## Why is the exchange-correlation torque the divergence of a spin current, and what is left of it in LSDA?

**Question**

In noncollinear spin density functional theory the Kohn–Sham (KS) system has the same spin density $\mathbf m$ as the interacting system, but its spins precess in $\mathbf b+\mathbf b_{xc}$ instead of the external field $\mathbf b$. If $\mathbf b_{xc}$ is not parallel to $\mathbf m$, the KS spins feel an extra torque. How can the two systems then keep the same $\mathbf m$, and how can the KS ground state be stationary? What happens in the local spin-density approximation (LSDA)?

I am looking for a derivation with all signs and factors, and for a small model in which the torque can be computed.

**Answer**

The two systems share their spin density, but they need not share their spin current. The extra torque is balanced, point by point, by the divergence of the difference between the two currents. I derive this in the continuum, specialize it to LSDA, carry it over to a lattice and evaluate it for a Hubbard triangle.

### 1. Premises and conventions

Set $\hbar$ and the electron mass to 1. The $N$ electrons, labelled by $\nu$, have the Hamiltonian

$$
\hat H=\sum_\nu\left[\frac{\mathbf p_\nu^2}{2}+v(\mathbf r_\nu,t)+\mathbf b(\mathbf r_\nu,t)\cdot\boldsymbol\sigma_\nu\right]+\sum_{\nu<\nu'}V(\mathbf r_\nu-\mathbf r_{\nu'}).
\tag{1}
$$

Here $\boldsymbol\sigma$ is the vector of Pauli matrices, and $\mathbf b$ is an energy, with the magnetic moment absorbed in it. The pair interaction $V$ is independent of spin. There is no spin–orbit term and no vector potential.

With $\delta_\nu=\delta(\mathbf r-\mathbf r_\nu)$, the operators of density, spin density and spin current are

$$
\hat n=\sum_\nu\delta_\nu,\qquad
\hat m^\alpha=\sum_\nu\sigma_\nu^\alpha\,\delta_\nu,\qquad
\hat{\mathbf J}^\alpha=\frac12\sum_\nu\sigma_\nu^\alpha\,\{\mathbf p_\nu,\delta_\nu\},
\tag{2}
$$

where braces denote the anticommutator and Greek superscripts label spin components. Symbols without hats are expectation values. The symbol $\nabla\cdot\mathsf J$ stands for the vector in spin space with components $\nabla\cdot\mathbf J^\alpha$. The states are taken to be smooth enough for these derivatives to exist.

The **KS premise** is that a non-interacting system exists, with the same kinetic operator and with local potentials

$$
v_s=v+v_H+v_{xc},\qquad \mathbf b_s=\mathbf b+\mathbf b_{xc},
$$

that has the same $n$ and $\mathbf m$ as the interacting system. For a ground state this refers to the two ground states, and for a time-dependent problem to all times considered. The Hartree potential $v_H$ is independent of spin, so $\mathbf b_{xc}$ is the whole difference $\mathbf b_s-\mathbf b$. In the ground-state theory it is the functional derivative $\delta E_{xc}/\delta\mathbf m$, which is assumed to exist where it is used. Nothing is assumed about the KS spin current.

### 2. Equation of motion of the spin density

The operator $\hat m^\alpha$ has no explicit time dependence, so Ehrenfest's theorem gives $\partial_t m^\alpha=\langle i[\hat H,\hat m^\alpha]\rangle$. There are three kinds of term in the commutator.

**Scalar potential and interaction.** Both are functions of the positions and act as the identity on spin. They commute with every $\delta_\nu$ and every $\sigma^\alpha_\nu$, and so contribute nothing.

**Kinetic energy.** For a function $f$ of $\mathbf r_\nu$ one has $i[\mathbf p_\nu,f]=\nabla_\nu f$, and the product rule for commutators gives

$$
i\left[\tfrac12\mathbf p_\nu^2,f\right]=\tfrac12\left(\mathbf p_\nu\cdot\nabla_\nu f+\nabla_\nu f\cdot\mathbf p_\nu\right).
$$

Put $f=\delta_\nu$ and use $\nabla_\nu\delta_\nu=-\nabla\delta_\nu$, where $\nabla$ acts on the field point $\mathbf r$. The field point is a parameter, so $\nabla$ can be moved outside the operator product. Multiplying by $\sigma_\nu^\alpha$ and summing over electrons gives, for the kinetic operator $\hat T$,

$$
i[\hat T,\hat m^\alpha]=-\nabla\cdot\hat{\mathbf J}^\alpha .
$$

**Coupling to the field.** Spins of different electrons commute. For one electron, $[\sigma^\beta,\sigma^\alpha]=2i\epsilon_{\beta\alpha\gamma}\sigma^\gamma$, with repeated indices summed. Hence

$$
i[\mathbf b\cdot\boldsymbol\sigma,\sigma^\alpha]=-2\epsilon_{\beta\alpha\gamma}b^\beta\sigma^\gamma=2(\mathbf b\times\boldsymbol\sigma)^\alpha .
\tag{3}
$$

The factor $\delta_\nu$ turns $\mathbf b(\mathbf r_\nu,t)$ into $\mathbf b(\mathbf r,t)$, so this term contributes $2(\mathbf b\times\hat{\mathbf m})^\alpha$.

Adding the contributions and taking expectation values yields the spin continuity equation

$$
\partial_t\mathbf m+\nabla\cdot\mathsf J=2\,\mathbf b\times\mathbf m .
\tag{4}
$$

I call the right-hand side the torque. Since $\mathbf m$ is twice the density of spin angular momentum, this is twice the mechanical torque density. The interaction has no term of its own in (4). It enters through the state in which $\mathsf J$ and $\mathbf m$ are evaluated.

### 3. Subtracting the two systems

The KS Hamiltonian has the form (1) with $V=0$, $v\to v_s$ and $\mathbf b\to\mathbf b_s$. The derivation of (4) therefore applies to it unchanged:

$$
\partial_t\mathbf m+\nabla\cdot\mathsf J_{KS}=2\,(\mathbf b+\mathbf b_{xc})\times\mathbf m .
\tag{5}
$$

For a determinant of spinor orbitals $\psi_\mu$, definition (2) gives $\mathbf J^\alpha_{KS}=\sum_\mu\operatorname{Im}\,(\psi_\mu^\dagger\sigma^\alpha\nabla\psi_\mu)$, summed over the occupied orbitals.

By the KS premise, $\mathbf m$ is the same function in (4) and (5). On subtraction both $\partial_t\mathbf m$ and the external torque cancel, which leaves

$$
\boxed{\;\nabla\cdot(\mathsf J_{KS}-\mathsf J)=2\,\mathbf b_{xc}\times\mathbf m\;}
\tag{6}
$$

This holds under the premises of section 1, for ground states and for time-dependent states. It has three consequences.

**Stationarity.** In a ground state $\partial_t\mathbf m=0$, so $\nabla\cdot\mathsf J=2\,\mathbf b\times\mathbf m$ and $\nabla\cdot\mathsf J_{KS}=2\,\mathbf b_s\times\mathbf m$. In each system the current carries away the spin that the local torque supplies, and $\mathbf m$ can be static without being parallel to the field. Wherever $\mathbf b=0$, the interacting current has zero divergence, while the KS current has the divergence $2\,\mathbf b_{xc}\times\mathbf m$.

**Zero net torque.** Integrate (6) over all space and apply Gauss's theorem. If the currents decay fast enough for the surface term to vanish, or if the system is periodic and the integral covers one cell, then

$$
\int\mathbf b_{xc}\times\mathbf m\;d^3r=0 .
\tag{7}
$$

The exchange-correlation torque thus redistributes spin without changing the total.

**What remains undetermined.** Adding a curl to $\mathbf J^\alpha_{KS}-\mathbf J^\alpha$ leaves (6) unchanged, and so does adding to $\mathbf b_{xc}$ a field parallel to $\mathbf m$. A nonzero torque implies that the two currents differ, but (6) does not turn a zero torque into equality of the currents.

### 4. LSDA

In LSDA the exchange-correlation energy is

$$
E_{xc}^{\rm LSDA}=\int e\big(n(\mathbf r),|\mathbf m(\mathbf r)|\big)\,d^3r ,
$$

where $e$ is the exchange-correlation energy per volume of the uniform spin-polarized electron gas. The argument needs no property of $e$ beyond differentiability. Since $\partial|\mathbf m|/\partial\mathbf m=\mathbf m/|\mathbf m|$, the chain rule gives

$$
\mathbf b_{xc}^{\rm LSDA}=\frac{\partial e}{\partial|\mathbf m|}\,\frac{\mathbf m}{|\mathbf m|},
\qquad\text{so}\qquad
\mathbf b_{xc}^{\rm LSDA}\times\mathbf m=0 .
\tag{8}
$$

At points where $\mathbf m=0$ the cross product vanishes for any finite field.

The result (8) expresses an invariance. Rotate the spin density through a small position-dependent angle $\boldsymbol\omega(\mathbf r)$, so that $\delta\mathbf m=\boldsymbol\omega\times\mathbf m$. Any differentiable functional then changes by

$$
\delta E_{xc}=\int\mathbf b_{xc}\cdot(\boldsymbol\omega\times\mathbf m)\,d^3r=-\int\boldsymbol\omega\cdot(\mathbf b_{xc}\times\mathbf m)\,d^3r .
$$

Because $\boldsymbol\omega(\mathbf r)$ is arbitrary, the torque vanishes everywhere precisely when $E_{xc}$ is unchanged to first order by independent rotations at different points. The LSDA energy has this invariance, since rotations preserve $|\mathbf m|$.

Now let $\tilde{\mathbf m}$ and $\tilde{\mathsf J}_{KS}$ belong to a self-consistent LSDA ground state. Equation (5) holds for them because it holds for any non-interacting system with local potentials. With (8) and $\partial_t\tilde{\mathbf m}=0$ it becomes

$$
\nabla\cdot\tilde{\mathsf J}_{KS}=2\,\mathbf b\times\tilde{\mathbf m},
\qquad\text{and}\qquad
\boxed{\;\nabla\cdot\tilde{\mathsf J}_{KS}=0\quad\text{where }\mathbf b=0\;}
\tag{9}
$$

In an LSDA ground state without external field, the KS spin current is therefore free of divergence, however the direction of $\tilde{\mathbf m}$ varies in space.

The tilde is needed because $\tilde{\mathbf m}$ need not equal $\mathbf m$, whereas the step from (5) to (6) used that equality. Subtracting the stationary form of (4) from (9) gives $\nabla\cdot(\tilde{\mathsf J}_{KS}-\mathsf J)=2\,\mathbf b\times(\tilde{\mathbf m}-\mathbf m)$.

### 5. The lattice version

Take three mutually connected sites $j=0,1,2$. Let $c_j=(c_{j\uparrow},c_{j\downarrow})^T$, $\hat n_j=c_j^\dagger c_j$ and $\hat{\mathbf m}_j=c_j^\dagger\boldsymbol\sigma c_j$. The Hubbard Hamiltonian with hopping $w>0$ and repulsion $U\ge0$ is

$$
\hat H=-w\sum_{j\ne l}c_j^\dagger c_l+\sum_j\left(v_j\hat n_j+\mathbf b_j\cdot\hat{\mathbf m}_j\right)+U\sum_j\hat n_{j\uparrow}\hat n_{j\downarrow}.
$$

The commutators follow from the rule $[c^\dagger Xc,\,c^\dagger Yc]=c^\dagger[X,Y]c$ for one-electron matrices $X$ and $Y$. By this rule every $\hat n_j$ commutes with every $\hat{\mathbf m}_l$. So does the interaction, because $\hat n_{j\uparrow}\hat n_{j\downarrow}=\hat n_j(\hat n_j-1)/2$. The field term gives $2\,\mathbf b_j\times\hat{\mathbf m}_j$ by (3). The hopping term $\hat T$ gives

$$
i[\hat T,\hat{\mathbf m}_j]=-\sum_{l\ne j}\hat{\mathbf J}_{j\to l},\qquad
\hat{\mathbf J}_{j\to l}=iw\left(c_l^\dagger\boldsymbol\sigma c_j-c_j^\dagger\boldsymbol\sigma c_l\right).
$$

The lattice divergence is the net outflow $\mathbf D_j=\sum_{l\ne j}\mathbf J_{j\to l}$, a vector in spin space. Thus $\partial_t\mathbf m_j+\mathbf D_j=2\,\mathbf b_j\times\mathbf m_j$. Subtracting this from the same equation for a KS system with the same hopping gives

$$
\mathbf D_j^{KS}-\mathbf D_j=2\,\mathbf b_{xc,j}\times\mathbf m_j .
\tag{10}
$$

Since $\mathbf J_{j\to l}=-\mathbf J_{l\to j}$, the left side sums to zero over the sites, which is the lattice form of (7). A functional of LSDA form is now $\sum_j e(n_j,|\mathbf m_j|)$, and (8) and (9) hold for it site by site.

### 6. Numerical illustration: two electrons on the triangle

Set $v_j=0$, $q=2\pi/3$ and $\varphi_j=qj$. At each site use the right-handed frame

$$
\mathbf e_\rho=(\cos\varphi_j,\sin\varphi_j,0),\qquad
\mathbf e_\varphi=(-\sin\varphi_j,\cos\varphi_j,0),\qquad
\mathbf e_z=(0,0,1).
$$

Place the local fields on a cone, $\mathbf b_j=b_\rho\mathbf e_\rho+b_z\mathbf e_z$, with $b_\rho>0$. The Hamiltonian then commutes with a shift by one site combined with a spin rotation by $q$ about $z$. In an eigenstate of this symmetry, $n_j=2/3$, and each vector has the same local components at all three sites.

**One-electron blocks.** The plane waves $c^\dagger_{k\sigma}=3^{-1/2}\sum_je^{ikj}c^\dagger_{j\sigma}$ have hopping energy $-2w$ for $k=0$ and $w$ for $k=\pm q$. The radial field couples $(k,\uparrow)$ to $(k+q,\downarrow)$. The six states therefore split into the pairs $A=(0\uparrow,\,q\downarrow)$, $B=(-q\uparrow,\,0\downarrow)$ and $C=(q\uparrow,\,-q\downarrow)$. With Pauli matrices $\tau$ acting within each pair,

$$
h_{A,B}=-\frac w2+b_\rho\tau_x+\left(b_z\mp\frac{3w}2\right)\tau_z,\qquad
h_C=w+b_\rho\tau_x+b_z\tau_z ,
\tag{11}
$$

where the upper sign belongs to $A$.

The site sums of $\hat m_\rho$, $\hat m_\varphi$ and $\hat m_z$ act within each pair as $\tau_x$, $\tau_y$ and $\tau_z$. The outflow operator is $-i[\hat T,\hat{\mathbf m}_j]$, and $-i[\tau_z,\tau_y]=-2\tau_x$. Averaging over the three sites gives

$$
m_{\rho,z}=\tfrac13\left\langle\tau^A_{x,z}+\tau^B_{x,z}+\tau^C_{x,z}\right\rangle,\qquad
D_\varphi=w\left\langle\tau_x^A-\tau_x^B\right\rangle .
\tag{12}
$$

The states below have real amplitudes, so $\langle\tau_y\rangle=0$ in each pair and hence $m_\varphi=D_\rho=0$. Also $D_z=0$, because $\tau_z$ commutes with the hopping. What remains of (10) is its azimuthal component,

$$
D_\varphi^{KS}-D_\varphi=2\left(b_{xc,z}\,m_\rho-b_{xc,\rho}\,m_z\right).
\tag{13}
$$

**The interacting state.** Five of the fifteen two-electron states share the symmetry eigenvalue of a state with one electron in $A$ and one in $B$. They are created from the vacuum by

$$
c^\dagger_{0\uparrow}c^\dagger_{-q\uparrow},\quad
c^\dagger_{0\uparrow}c^\dagger_{0\downarrow},\quad
c^\dagger_{q\downarrow}c^\dagger_{-q\uparrow},\quad
c^\dagger_{q\downarrow}c^\dagger_{0\downarrow},\quad
c^\dagger_{q\uparrow}c^\dagger_{-q\downarrow},
$$

where the subscripts are wave numbers. The interaction equals $u\sum_KP_K^\dagger P_K$, with $u=U/3$ and $P_K^\dagger=\sum_kc^\dagger_{k\uparrow}c^\dagger_{K-k,\downarrow}$. The three opposite-spin states in the list have total wave number $K=0$, and $P_0^\dagger$ creates the vector $s=(0,1,-1,0,1)^T$. Adding $u\,ss^T$ to the one-electron terms (11) gives

$$
H_5=\begin{pmatrix}
-w+2b_z&b_\rho&b_\rho&0&0\\
b_\rho&-4w+u&-u&b_\rho&u\\
b_\rho&-u&2w+u&b_\rho&-u\\
0&b_\rho&b_\rho&-w-2b_z&0\\
0&u&-u&0&2w+u
\end{pmatrix}.
$$

For a normalized real eigenvector $(x_1,\dots,x_5)$, equation (12) becomes

$$
m_\rho=\tfrac23(x_1+x_4)(x_2+x_3),\qquad
m_z=\tfrac23\left(x_1^2-x_4^2\right),\qquad
D_\varphi=2w(x_1-x_4)(x_3-x_2).
\tag{14}
$$

**The KS state.** Try a KS field of the same cone shape, with components $b_{s,\rho}>0$ and $b_{s,z}$, and a constant $v_s$. The levels of (11) are $-w/2\pm R_A$, $-w/2\pm R_B$ and $w\pm R_C$, where each $R$ is the length of the vector multiplying $(\tau_x,\tau_z)$. The triangle inequality gives $R_C<R_{A,B}+3w/2$. The lower levels of $A$ and $B$ are therefore the two lowest, and filling them gives a nondegenerate ground state.

Define angles between $0$ and $\pi$ by

$$
\cot\theta_{A,B}=\frac{b_{s,z}\mp3w/2}{b_{s,\rho}},\qquad \theta_{A,B}=\theta\pm\delta .
$$

In the lower level of $A$, $\langle\tau_x\rangle=-\sin\theta_A$ and $\langle\tau_z\rangle=-\cos\theta_A$, and likewise for $B$. Equation (12) then gives

$$
(m_\rho,m_z)=-\tfrac23\cos\delta\,(\sin\theta,\cos\theta),\qquad
D_\varphi^{KS}=-2w\cos\theta\sin\delta .
\tag{15}
$$

Matching the interacting spin density, for $m_\rho<0$, fixes $\cos\delta=3|\mathbf m|/2$ and $\cos\theta=-m_z/|\mathbf m|$. The difference and the sum of the two cotangents yield the field:

$$
b_{s,\rho}=\frac{3w\sin(\theta+\delta)\sin(\theta-\delta)}{\sin2\delta},\qquad
b_{s,z}=\frac{3w\sin2\theta}{2\sin2\delta}.
\tag{16}
$$

This construction fulfils the KS premise whenever $0<\delta<\theta<\pi-\delta$.

**Numbers.** Take the assumed model parameters $U/w$ = 8, $b_\rho/w$ = 0.5 and $b_z/w$ = 0.5. Energies, fields, outflows and torques are given in units of $w$.

The two lowest eigenvalues of $H_5$ are −3.168 and −1.736. The interaction is a non-negative operator, so the other ten states lie no lower than the sum of the first and third one-electron levels, which is −2.269. The lowest eigenvector of $H_5$ is thus the nondegenerate ground state.

Equation (14) gives $m_\rho$ = -0.4440 and $m_z$ = -0.1199. Hence $\theta$ = 74.88° and $\delta$ = 46.38°, which satisfy the condition below (16). In the table, the outflows come from the states through (14) and (15), and the torques come from the cross products of field and spin density.

| Quantity | Interacting | Kohn–Sham | KS minus interacting |
|---|---|---|---|
| radial field | 0.5000 | 1.2254 | 0.7254 |
| axial field | 0.5000 | 0.7561 | 0.2561 |
| azimuthal outflow | -0.3241 | -0.3775 | -0.0535 |
| azimuthal torque | -0.3241 | -0.3775 | -0.0535 |

The first two entries of the last column are the components of $\mathbf b_{xc}$. The last two are the two sides of (13), and they agree. The field $\mathbf b_{xc}$ is tilted by 4.3° from $-\mathbf m$, and its torque is 16 percent of the external torque. The three local torques point along the three vectors $\mathbf e_\varphi$, which add to zero, as the lattice form of (7) requires.

The azimuthal outflows $D_\varphi$ and $D_\varphi^{KS}$ and the exchange-correlation torque, which by (13) is their difference, are plotted against $U/w$ at fixed $b_\rho/w$ = 0.5 and $b_z/w$ = 0.5. The two outflows coincide at $U=0$ and move apart at strong repulsion, although the two systems have the same spin density at every $U$. The torque then departs from the horizontal line at zero, where (8) keeps it for any functional of LSDA form.

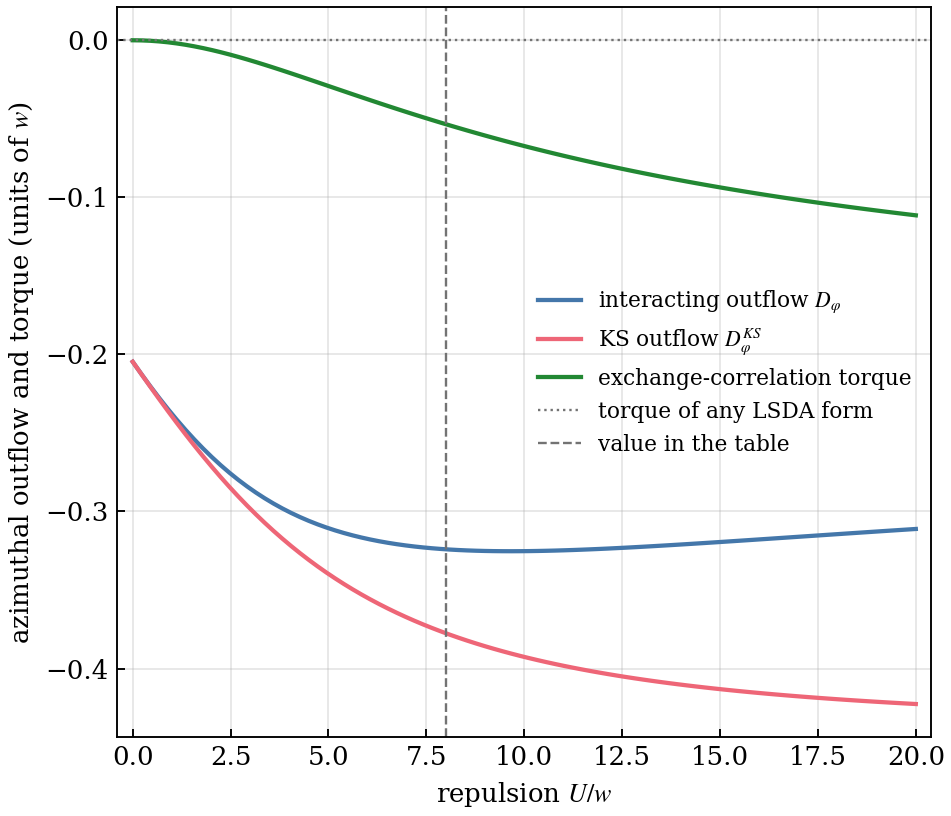

The value of this torque does not depend on the trial form chosen for $\mathbf b_s$. Let $\Phi$ be the determinant found above, and let $\Phi'$ be a ground state of another non-interacting Hamiltonian with the same hopping, local potentials, and the same $n_j$ and $\mathbf m_j$. Local potentials have equal expectation values in the two states, so the variational principle for the second Hamiltonian gives $\langle\hat T\rangle_{\Phi'}\le\langle\hat T\rangle_\Phi$. Then $\Phi'$ has no higher energy than $\Phi$ in the first Hamiltonian, whose ground state is nondegenerate, so the two states coincide up to a phase. The densities therefore fix $\mathbf D_j^{KS}$ and, by (10), the torque.

Any KS ground state with these densities must have an azimuthal exchange-correlation torque of -0.0535 in units of $w$ at each site, whereas (8) gives zero. No functional of the form $\sum_je(n_j,|\mathbf m_j|)$, whatever the function $e$, reproduces the ground-state densities of this triangle.